Dear colleague,

Moving the standing wave of your optical lattice has two effects that follow from one rule for changing frames. While the lattice accelerates, an atom seen from the lattice feels an inertial force. While the lattice moves uniformly, a model that keeps just two momentum states of the atom has the Hamiltonian of a spin in a rotating field. I have set both out as one problem with numbers, followed by its solution.

THE PROBLEM

Take a model atom, a nonrelativistic point particle of mass m = 87 amu that moves along x and feels no force except that of the lattice. Its Hamiltonian in the laboratory is

H(t) = p²/2m + U(x − X(t)),  U(x) = (V₀/2) cos 2kx,  (1)

with [x, p] = iħ. Here X(t) is the displacement of the pattern, V₀ is its depth from crest to trough, and k = 2π/λ with λ = 1064 nm. The period is d = λ/2. The recoil energy is E_R = ħ²k²/2m and the recoil velocity is v_R = ħk/m. When the light is on, the depth has the assumed value V₀ = 0.5 E_R. A dot denotes a time derivative, and h = 2πħ.

At t = 0 the atom is in the plane wave of zero momentum, and X = Ẋ = 0. You make two runs.

Run A. The light is on from t = 0, and the pattern has the constant acceleration a = 2.0 m/s², so that X = at²/2.

Run B. You apply the same ramp with the light off and stop accelerating at T = 2.0 ms. You then turn the light on for τ = 1.0 ms while the pattern moves at the constant velocity v = aT. The switching is taken to be instantaneous, so the state is continuous across it.

(a) For a time-dependent unitary operator W(t), find the Hamiltonian that governs ψ′ = Wψ.

(b) Transform (1) to the frame of the lattice. Find the inertial force in run A and the energy step between neighbouring wells.

(c) Find how the quasimomentum changes in run A, and the time it takes to cross one Brillouin zone.

(d) For run B, keep the two states of laboratory momentum 0 and 2ħk and find the probability of a transition between them. What ramp time and pulse length make the transfer complete?

(e) Compare that probability with a calculation that keeps more momentum states.

THE SOLUTION

The data fix the following scales:

k = 5.905 × 10⁶ m⁻¹,  d = 532 nm,  m = 1.445 × 10⁻²⁵ kg,

v_R = ħk/m = 4.311 mm/s,

E_R = 1.34 × 10⁻³⁰ J,  E_R/h = 2.03 kHz.

(a) The rule for changing frames

Let W(t) be unitary and differentiable in t, and let ψ obey iħ ∂ψ/∂t = Hψ. The product rule gives

iħ ∂ψ′/∂t = iħẆψ + WHψ.

Inserting ψ = W†ψ′ on the right, we obtain iħ ∂ψ′/∂t = H′ψ′ with

H′ = W H W† + iħ Ẇ W†.  (2)

Differentiating WW† = 1 gives ẆW† = −(ẆW†)†, so the second term of (2) is Hermitian, and so is H′. The first term is the old Hamiltonian written in the new frame. The second comes from the motion of the frame itself. Since the result is again a Schrödinger equation, we may apply (2) several times in succession.

(b) The frame of the lattice

We need three steps: a shift of position, a shift of momentum and a change of phase. They hold for any twice differentiable X(t).

First take W₁ = exp(iXp/ħ). It acts as (W₁ψ)(x) = ψ(x + X), so it leaves p unchanged and gives W₁xW₁† = x + X. Its exponents at different times commute, so Ẇ₁ = (iẊp/ħ)W₁ and iħẆ₁W₁† = −Ẋp. Equation (2) gives

H₁ = p²/2m − Ẋp + U(x) = (p − mẊ)²/2m + U(x) − mẊ²/2.  (3)

The potential now stands still, but the momentum is still that of the laboratory.

Next take W₂ = exp(−imẊx/ħ). It leaves x unchanged and gives W₂pW₂† = p + mẊ, which turns the first term on the right of (3) into p²/2m. Its frame term is iħẆ₂W₂† = mẌx. Hence

H₂ = p²/2m + U(x) + mẌx − mẊ²/2.

Finally take the phase factor W₃ = exp(iθ), whose frame term is −ħ dθ/dt. The choice θ = −(m/2ħ)∫₀ᵗ Ẋ² dt′ cancels the last term of H₂. Any term proportional to the unit operator can be removed in this way. With W = W₃W₂W₁ the result is

H′ = p²/2m + U(x) + mẌx.  (4)

For this W we have W†xW = x − X and W†pW = p − mẊ. The expectation values of x and p in the state ψ′ are therefore the position and momentum relative to the lattice. Their equation of motion contains

d⟨p⟩/dt = (i/ħ)⟨[H′, p]⟩ = −⟨dU/dx⟩ − mẌ.

The last term is the inertial force. It comes from the frame term of W₂ and points against the acceleration of the lattice. In run A it is

F = −ma = −(1.44 × 10⁻²⁵ kg)(2.0 m/s²) = −2.89 × 10⁻²⁵ N.

The term max in (4), the product of m, a and x, tilts the lattice. Each well lies above its neighbour on the side of smaller x by

ΔE = m a d = 1.54 × 10⁻³¹ J = 0.115 E_R,  ΔE/h = 232 Hz.

(c) The drift of the quasimomentum

A state has quasimomentum q if it has the form exp(iqx/ħ) u(x), with u of period d. Since exp(2ikx) has that period too, q is defined modulo 2ħk, the width of the Brillouin zone. Put

ψ′(x, t) = exp[iq(t)x/ħ] u(x, t)

into the Schrödinger equation with the Hamiltonian (4) and Ẍ = a. After the exponential is cancelled, it reads

iħ ∂u/∂t − (dq/dt) x u = [(p + q)²/2m + U(x)] u + m a x u.

The terms proportional to x cancel if dq/dt = −ma. The equation that remains for u has coefficients of period d, so a periodic u stays periodic. At t = 0 we have W = 1 and a constant wave function, so q(0) = 0 and

q(t) = −mat = Ft.  (5)

The depth V₀ does not enter (5), which therefore holds for the dark ramp of run B as well. The quasimomentum crosses one zone in the Bloch period

T_B = 2ħk/(ma) = 2v_R/a = h/ΔE = 4.31 ms.  (6)

The Fourier components of ψ′ have momenta q + 2nħk, with n an integer. Adding mẊ = mat takes us back to the laboratory, where the momenta are 2nħk. The drift (5) is thus the motion of a fixed ladder of laboratory momenta as seen from the accelerating frame. The light moves population between the rungs of this ladder.

(d) The rotating field

Let |n⟩ be the plane wave exp(2inkx), normalized over one period. Its kinetic energy is 4n²E_R. With the phase φ = 2kX, the potential in (1) is

U(x − X) = (V₀/4)[exp(2ikx) exp(−iφ) + exp(−2ikx) exp(iφ)].

It connects neighbouring rungs, with ⟨n + 1|H|n⟩ = (V₀/4) exp(−iφ).

The premise of this part is that we keep the two states |↑⟩ = |1⟩ and |↓⟩ = |0⟩ and discard the others. Let σx, σy and σz be the Pauli matrices in this basis, with σz = +1 on |↑⟩, and define

ħω₀ = 4E_R,  ħΩ = V₀/2.

After the constant ħω₀/2 is removed, the laboratory Hamiltonian is

H = (ħ/2)[ω₀σz + Ω(σx cos φ + σy sin φ)].  (7)

This is a spin in a static field along z and a transverse field that points at the azimuth φ. The drive is circular because a shift of the lattice changes the phase of the coupling and leaves its modulus fixed.

In the two-state space p = ħk(1 + σz). The translation W₁ is therefore, apart from the phase factor exp(ikX), the spin rotation

W = exp(iφσz/2).

It commutes with σz. It multiplies the element ⟨↑|H|↓⟩ by exp(iφ), so it turns the bracket σx cos φ + σy sin φ into σx. Its frame term is −(ħ/2)(dφ/dt)σz. Equation (2) gives

H′ = (ħ/2)[(ω₀ − 2kẊ)σz + Ωσx].  (8)

The coefficient of σz is the detuning Δ = ω₀ − 2kẊ. With q = −mẊ it can be written as

ħΔ = [(q + 2ħk)² − q²]/2m,

the difference between the kinetic energies of the two states in the frame of the lattice. During the ramp the inertial force changes q, and so sweeps the detuning at the rate

dΔ/dt = 2kF/m = −2ka = −2.36 × 10⁷ s⁻².

During the pulse of run B the velocity is constant. Measure t from the start of the pulse, and measure x from the position that the pattern has then. The atom is still in |↓⟩, since the light has been off and this plane wave is unchanged by a shift of origin. Now φ = ωt with ω = 2kv, the rotation is W = exp(iωtσz/2), and (8) becomes static:

H′ = (ħ/2)[(ω₀ − ω)σz + Ωσx].  (9)

Set Δ = ω₀ − ω and G = √(Ω² + Δ²). Because σx and σz anticommute and each squares to 1, we have (Δσz + Ωσx)² = G². The even and odd terms of the exponential series then sum separately to

exp(−iH′t/ħ) = cos(Gt/2) − i[(Δσz + Ωσx)/G] sin(Gt/2).  (10)

Since W(0) = 1, the laboratory state is ψ(t) = W†(t) exp(−iH′t/ħ)|↓⟩. The operator W† is diagonal, so it changes the phases of the two amplitudes and leaves their moduli alone. The element of (10) that leads from |↓⟩ to |↑⟩ is −i(Ω/G) sin(Gt/2). The flip probability is therefore

P(t) = [Ω²/(Ω² + (ω₀ − ω)²)] sin²(√(Ω² + (ω₀ − ω)²) t/2).  (11)

No term was dropped between (7) and (11). The result holds within the two-state model for any constant Ω, ω₀ and ω.

For your pulse the numbers are

v = aT = 4 mm/s,  q = −mv = −0.928 ħk,

ω₀ = 4E_R/ħ = 5.091 × 10⁴ s⁻¹,

ω = 2kv = 4.724 × 10⁴ s⁻¹,

Δ = ω₀ − ω = 3670 s⁻¹,

Ω = V₀/2ħ = 3180 s⁻¹,

G = √(Ω² + Δ²) = 4860 s⁻¹.

The last five are angular frequencies. The prefactor in (11) is Ω²/G² = 0.429, and the argument of the sine is Gτ/2 = 2.43 rad. Thus

P(τ) = 0.429 × 0.428 = 0.184.

This is the probability of finding the atom, after the pulse, with the laboratory velocity 2v_R = 8.62 mm/s instead of at rest.

Equation (9) also gives the energy balance during the pulse. The expectation value of the static H′ is conserved, and by (2) the laboratory energy is ⟨H⟩ = ⟨H′⟩ + (ħω/2)⟨σz⟩. With ⟨σz⟩ = 2P − 1, the laboratory energy has risen at time t by

ħωP(t) = v × 2ħkP(t).

This is the work done by the moving lattice, its velocity times the mean momentum it has delivered. Just before the light goes off it amounts to 0.682 E_R.

Complete transfer requires the prefactor in (11) to be 1, so ω = ω₀. This means v = v_R, or q = −ħk: the inertial force must have carried the quasimomentum to the edge of the zone. The ramp time and the shortest pulse that achieve it are

T = v_R/a = T_B/2 = 2.155 ms,

τ = π/Ω = 0.987 ms.

The prefactor falls to 1/2 at |Δ| = Ω. This corresponds to an error in the lattice velocity of Ω/2k = 0.269 mm/s, or an error in the ramp time of Ω/(2ka) = 0.135 ms.

(e) More rungs of the ladder

The translation W₁ makes the problem static without the two-state premise, since (3) is independent of time when Ẋ = v. In the basis |n⟩ its nonzero elements are

⟨n|H₁|n⟩ = 4n²E_R − nħω,  ⟨n ± 1|H₁|n⟩ = V₀/4.  (12)

W₁ is diagonal in this basis, so the probability of the laboratory momentum 2ħk after the pulse is |⟨1|exp(−iH₁τ/ħ)|0⟩|². I evaluated the matrix exponential with the eight states n = −3, …, 4. With the twelve states n = −5, …, 6 the probability changes by less than one part in a million.

For the pulse of run B the eight states give 0.1833, against 0.1837 from (11). The probability of ending outside the pair |0⟩, |1⟩ is 5.3 × 10⁻⁴. For the resonant ramp T = T_B/2 and the pulse τ = π/Ω they give 0.9995, against 1 from (11). At the assumed depth, the rotating-field formula thus agrees with the larger calculation to better than 1 percent for both of your settings.

Formula (11) and the eight-state calculation are compared in the figure as functions of the ramp time T, with a = 2.0 m/s², V₀ = 0.5 E_R and τ = 1.0 ms held fixed. On this scale the two curves coincide, both on the resonance at T = 2.155 ms, where the quasimomentum has reached the zone edge, and on the side lobes. Run B stops 0.155 ms short of the resonance and so lies low on the flank of the central peak.

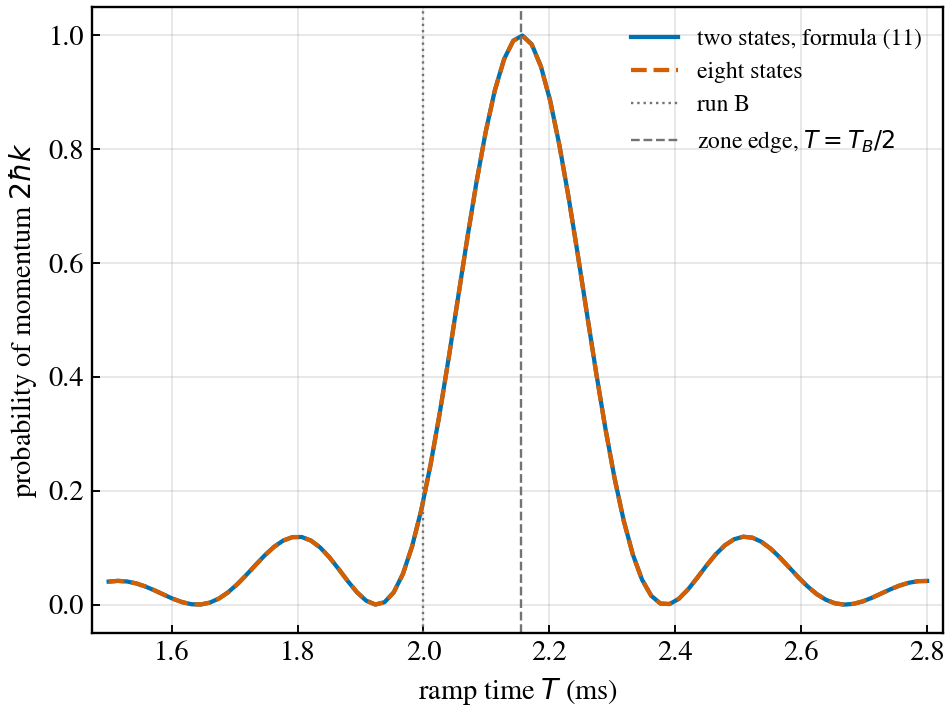

